# Critical layer thickness for crystallisation in a laminate

**To be shown.** An amorphous layer of thickness $d$ lies between two identical neighbours. Its complete crystallisation lowers the free energy if and only if

$$d>d^*,\qquad d^*=\frac{2(\gamma_C-\gamma_A)}{G},\qquad \gamma_C>\gamma_A,\; G>0 .$$

The result is then applied to HfO₂ layers between SiO₂ layers, grown by atomic layer deposition.

## 1. Premises and conventions

1. Temperature and pressure are fixed, and no layer exchanges matter with its neighbours. "Free energy" means Gibbs free energy. By the second law, a spontaneous change under these conditions lowers it.
2. The layer is flat, with area $A$ on each face. Its lateral extent is so large that the outer rim is left out of the model.
3. The amorphous and crystalline phases have the same composition and the same density. The thickness $d$ is therefore the same before and after the change.
4. The bulk free energies per volume are $f_A$ (amorphous) and $f_C$ (crystalline). The free energy released per volume is $G=f_A-f_C>0$.
5. Each interface with a neighbour costs $\gamma_A$ per area if the layer is amorphous there, and $\gamma_C$ if it is crystalline there. Both faces have the same values, and these do not depend on $d$.
6. An interface between crystalline and amorphous material inside the layer costs $\gamma_i>0$ per area, whatever its orientation.
7. Strain energy, grain boundaries and the energies of edges where interfaces meet are left out. The neighbours stay unchanged.

The abbreviation $\Delta\gamma=\gamma_C-\gamma_A$ is used below.

## 2. Free energies of the two uniform states

The free energy of each state is the sum of a bulk term and two interface terms. Per area of layer, the amorphous state has

$$\Phi_A=f_A d+2\gamma_A ,$$

and the completely crystalline state has

$$\Phi_C=f_C d+2\gamma_C .$$

The factor 2 counts the two faces. The free energy of the neighbours is the same in both states and cancels in the difference.

## 3. The threshold

Subtracting the initial from the final free energy gives

$$\Delta\Phi=\Phi_C-\Phi_A=2(\gamma_C-\gamma_A)-(f_A-f_C)d=2\Delta\gamma-Gd .$$

Crystallisation lowers the free energy exactly when $\Delta\Phi<0$, that is, when

$$Gd>2\Delta\gamma .$$

Since $G>0$, division by $G$ keeps the direction of the inequality:

$$\boxed{\,d>d^*=\frac{2(\gamma_C-\gamma_A)}{G}\,}$$

With this definition the difference becomes

$$\Delta\Phi=-G(d-d^*) .$$

The sign of $\Delta\gamma$ separates two cases.

- If $\Delta\gamma>0$, then $d^*>0$. The free energy rises on crystallisation for $d<d^*$, is unchanged for $d=d^*$, and falls for $d>d^*$.
- If $\Delta\gamma\le 0$, then $d^*\le 0$. Every layer with $d>0$ lowers its free energy by crystallising, so there is no positive threshold.

The rest of the solution takes $\Delta\gamma>0$.

**Check of dimensions.** The numerator is an energy per area and the denominator an energy per volume. Their ratio is a length.

## 4. Comparison with partly crystalline layers

Section 3 compares two uniform states. A layer could also contain one flat crystalline sheet of thickness $x$, with $0<x<d$, and remain amorphous elsewhere. Two positions of the sheet are to be distinguished.

**Sheet in the interior.** Both outer interfaces stay amorphous and two internal interfaces appear. Relative to the amorphous layer,

$$\Delta\Phi_0=2\gamma_i-Gx .$$

**Sheet touching one neighbour.** One outer interface changes from $\gamma_A$ to $\gamma_C$ and one internal interface appears:

$$\Delta\Phi_1=\Delta\gamma+\gamma_i-Gx .$$

Subtracting these from the value for complete crystallisation gives

$$\Delta\Phi-\Delta\Phi_0=2(\Delta\gamma-\gamma_i)-G(d-x),$$

$$\Delta\Phi-\Delta\Phi_1=(\Delta\gamma-\gamma_i)-G(d-x).$$

Suppose that $\Delta\gamma\le\gamma_i$. The first term on each right-hand side is then at most zero. The second is negative because $x<d$. Hence

$$\Delta\Phi<\Delta\Phi_0,\qquad \Delta\Phi<\Delta\Phi_1 .$$

Two consequences follow under this condition.

- For $d>d^*$, the completely crystalline layer has the lowest free energy of the states compared.
- For $d\le d^*$, $\Delta\Phi\ge0$, so both $\Delta\Phi_0$ and $\Delta\Phi_1$ are positive. No single flat sheet lowers the free energy.

If instead $\Delta\gamma>\gamma_i$, an interior sheet with $d-x<2(\Delta\gamma-\gamma_i)/G$ lies below the completely crystalline layer. The boxed condition still decides between the two uniform states, because its derivation does not contain $\gamma_i$.

## 5. A grain of finite width

Let a cylindrical grain of radius $r$ extend through the whole thickness of an otherwise amorphous layer. Three contributions change:

- the two end faces contribute $2\pi r^2\Delta\gamma$;
- the side wall of area $2\pi rd$ contributes $2\pi rd\gamma_i$;
- the volume $\pi r^2d$ contributes $-\pi r^2dG$.

Their sum is

$$E(r)=\pi r^2(2\Delta\gamma-Gd)+2\pi rd\gamma_i .$$

Inserting $2\Delta\gamma=Gd^*$ gives

$$E(r)=-\pi G(d-d^*)r^2+2\pi d\gamma_i r .$$

For $d\le d^*$, the first term is non-negative and the second is positive for $r>0$. A grain of any radius then raises the free energy.

For $d>d^*$, the derivative is

$$\frac{dE}{dr}=2\pi G(d-d^*)(r_m-r),\qquad r_m=\frac{\gamma_i d}{G(d-d^*)} .$$

Thus $E$ rises up to $r_m$ and falls beyond it. Setting $E(r)=0$ with $r>0$ gives the radius beyond which the grain has a lower free energy than the amorphous material it replaced:

$$r_0=\frac{2\gamma_i d}{G(d-d^*)}=2r_m .$$

The condition $d>d^*$ therefore permits a net decrease in free energy, while the side wall makes a sufficiently small grain unfavourable.

## 6. Dividing a fixed thickness into several layers

Let a total thickness $D$ of the crystallisable material be divided into $n$ equal layers, each with the same kind of neighbour on both sides. Each layer has $d=D/n$. If all layers crystallise, the change per area of the stack is the sum of $n$ equal terms:

$$\Delta\Phi_n=n\left(2\Delta\gamma-G\frac{D}{n}\right)=2n\Delta\gamma-GD=G(nd^*-D).$$

This compares the crystalline and amorphous states of the same stack, at the same $n$. Complete crystallisation does not lower the free energy when $\Delta\Phi_n\ge0$, hence when

$$n\ge\frac{D}{d^*} .$$

The smallest suitable number of layers is $D/d^*$ rounded up to a whole number:

$$n_{\min}=\left\lceil\frac{D}{d^*}\right\rceil .$$

Division leaves the released bulk energy $GD$ unchanged and multiplies the interface cost by $n$.

## 7. Numerical illustration: HfO₂ between SiO₂

The following is a model of an HfO₂/SiO₂ laminate that begins and ends with SiO₂. All its energy parameters are assumed, at one fixed temperature:

| Quantity | Assumed value |
|---|---|
| crystalline HfO₂/SiO₂ interface, $\gamma_C$ | 0.5 J/m² |
| amorphous HfO₂/SiO₂ interface, $\gamma_A$ | 0.3 J/m² |
| crystalline/amorphous HfO₂ interface, $\gamma_i$ | 0.3 J/m² |
| bulk free energy released, $G$ | 2 × 10⁸ J/m³ |
| HfO₂ growth per cycle, $g$ | 0.09 nm |

The growth per cycle is taken as constant from the first cycle of each layer. A total of 100 HfO₂ cycles is given, so

$$D=Mg,$$

where $M$ is the total number of HfO₂ cycles. This gives $D$ = 9 nm.

**Critical thickness.** The interface difference is $\Delta\gamma$ = 0.200 J/m². The boxed formula gives

$d^*$ = 2 nm.

Because $\Delta\gamma<\gamma_i$ for these parameters, the comparison in Section 4 favours complete crystallisation above this thickness.

**One undivided layer.** Here $d=D>d^*$, and complete crystallisation changes the free energy by

$\Delta\Phi$ = −1.40 J/m².

The negative sign means that the free energy falls. A cylindrical grain through this layer lowers the free energy once its radius exceeds $r_0$ = 3.86 nm.

The grain radius $r$ is varied in the plot of $E(r)$ for four layer thicknesses, with $\gamma_C$, $\gamma_A$, $\gamma_i$ and $G$ fixed at the assumed values in the table. For $d=d^*/2$ and $d=d^*$ the free energy change only rises with $r$, whereas for $d=2d^*$ and $d=D$ it passes through a maximum and then becomes negative. The vertical line marks $r_0$ = 3.86 nm, where the curve for the undivided layer crosses zero.

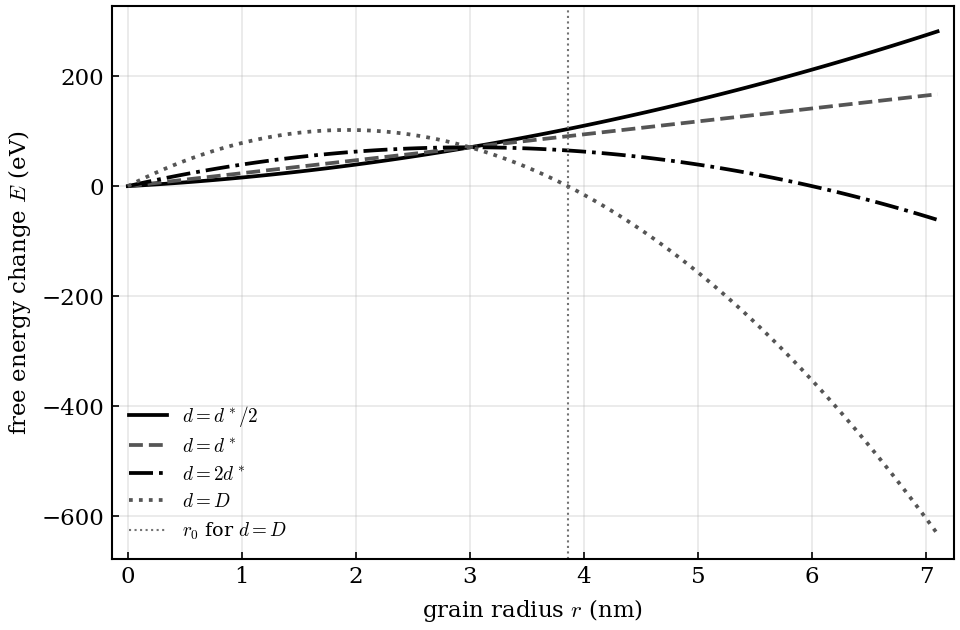

**Divided layer.** The ratio $D/d^*$ is 4.50, so the smallest number of layers for which complete crystallisation does not lower the free energy is $n_{\min}$ = 5. Each layer receives 20 cycles and has a thickness of 1.80 nm, which is below $d^*$. Crystallisation of all the layers would now change the free energy by

$\Delta\Phi_n$ = 0.200 J/m².

The positive sign means that the amorphous stack has the lower free energy. With one layer fewer, at the same total thickness, the change would be −0.200 J/m², which is again a decrease.

**Answer.** In this model, complete crystallisation lowers the free energy of an HfO₂ layer between SiO₂ layers only when the layer is thicker than 2 nm. If the given HfO₂ thickness is divided into 5 equal layers, crystallisation of all of them raises the free energy.